A nuclear stopping power in keV/nm is often pictured as a drag: many modest collisions, averaging out within a few nanometres. For 50 keV arsenic in amorphous silicon, one length tests that picture: the mean distance $\lambda$ between the hard collisions that supply half of the stopping. It isn't plotted, but three readings give it.

The model is classical binary scattering from an inverse-square repulsion, with random atomic positions and no electronic loss. Recoils of energy $T$ then occur with frequency proportional to $T^{-3/2}\,dT$. Each additional weighting by $T$ moves a running total to the right in panel (a), so the order from left to right is number, mean loss, variance. The mean loss is therefore the blue curve, B.

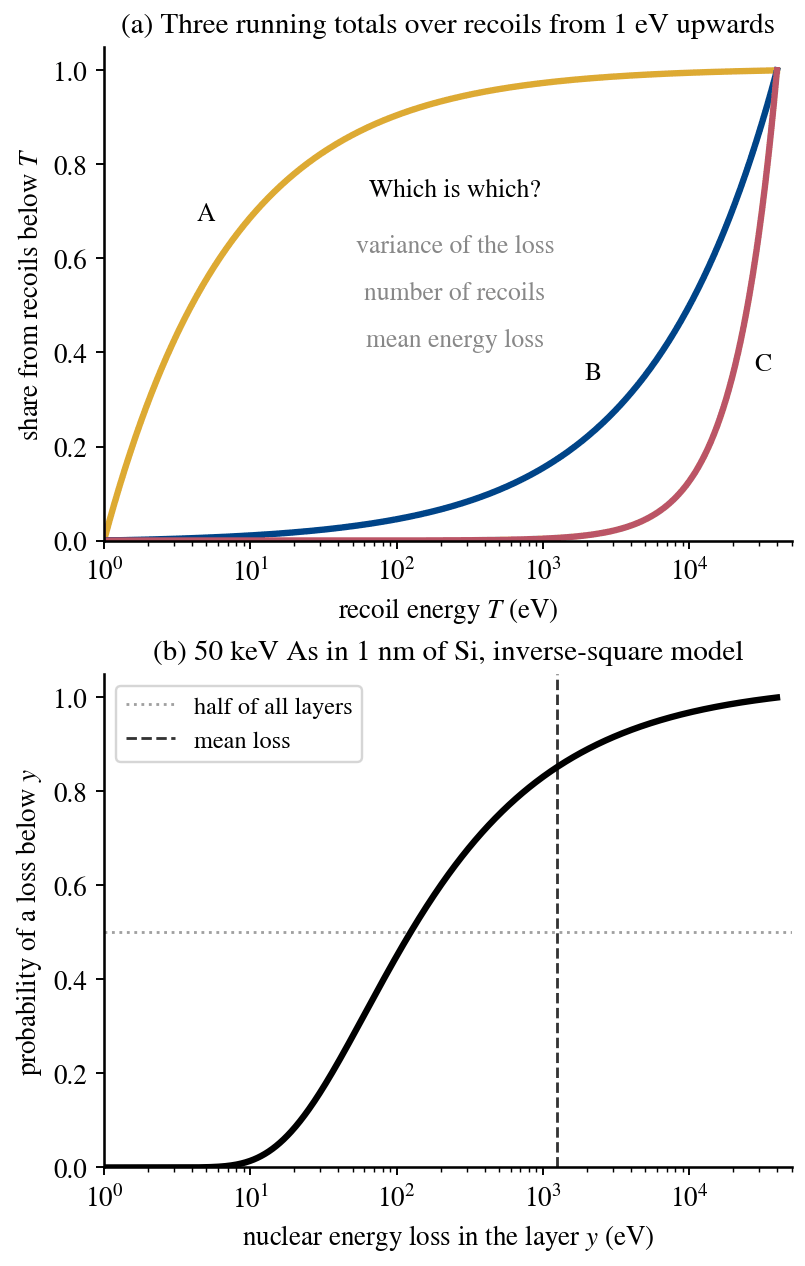

**Readings**

- B reaches one half at $T_{1/2} = 10 \pm 1$ keV.
- The curves end at the largest possible recoil, $T_m = 40 \pm 2$ keV.
- The dashed line in panel (b) puts the mean loss in 1 nm at $1.25 \pm 0.1$ keV.

**Estimate**

Recoils between $T_{1/2}$ and $T_m$ supply half the mean loss, 0.625 keV per nm. For a $T^{-3/2}$ spectrum, the average energy between two limits is their geometric mean:

$$\bar T=\sqrt{T_{1/2}T_m}=\sqrt{10\times 40}=20\ \text{keV}.$$

Hence

$$\lambda=\frac{20\ \text{keV}}{0.625\ \text{keV/nm}}=32\ \text{nm}.$$

The reading errors contribute 8% from the mean loss, 5% from $T_{1/2}$ and 2.5% from $T_m$. In quadrature that is 10%, so $\lambda = 32 \pm 3$ nm. Even without the spectrum, the average must lie between 10 and 40 keV, which confines $\lambda$ to 16–64 nm for the central readings.

Panel (b) offers a check within the same model. Go up from $10^4$ eV to the black curve: the gap remaining below 1 should be about $1/32$, since a layer that costs more than 10 keV almost always contains one of these hits.

**What this does to the drag picture**

At a steady 1.25 keV/nm, the ion would spend its 50 keV in 40 nm, hardly longer than $\lambda$. Half of the initial stopping power thus rests on events so rare that an ion may travel much of that distance before meeting one. Softer recoils supply the other half, about 0.6 keV/nm on average, but they don't deliver it evenly either. In half of all 1 nm layers the total loss is below about 0.12 keV, where the black curve crosses the dotted line: a tenth of the mean.

The value of $\lambda$ belongs to an ion still near 50 keV; a single hard hit removes 20 keV on average and resets the problem. The stopping power is a sound ensemble average, but a poor account of one ion's next few nanometres.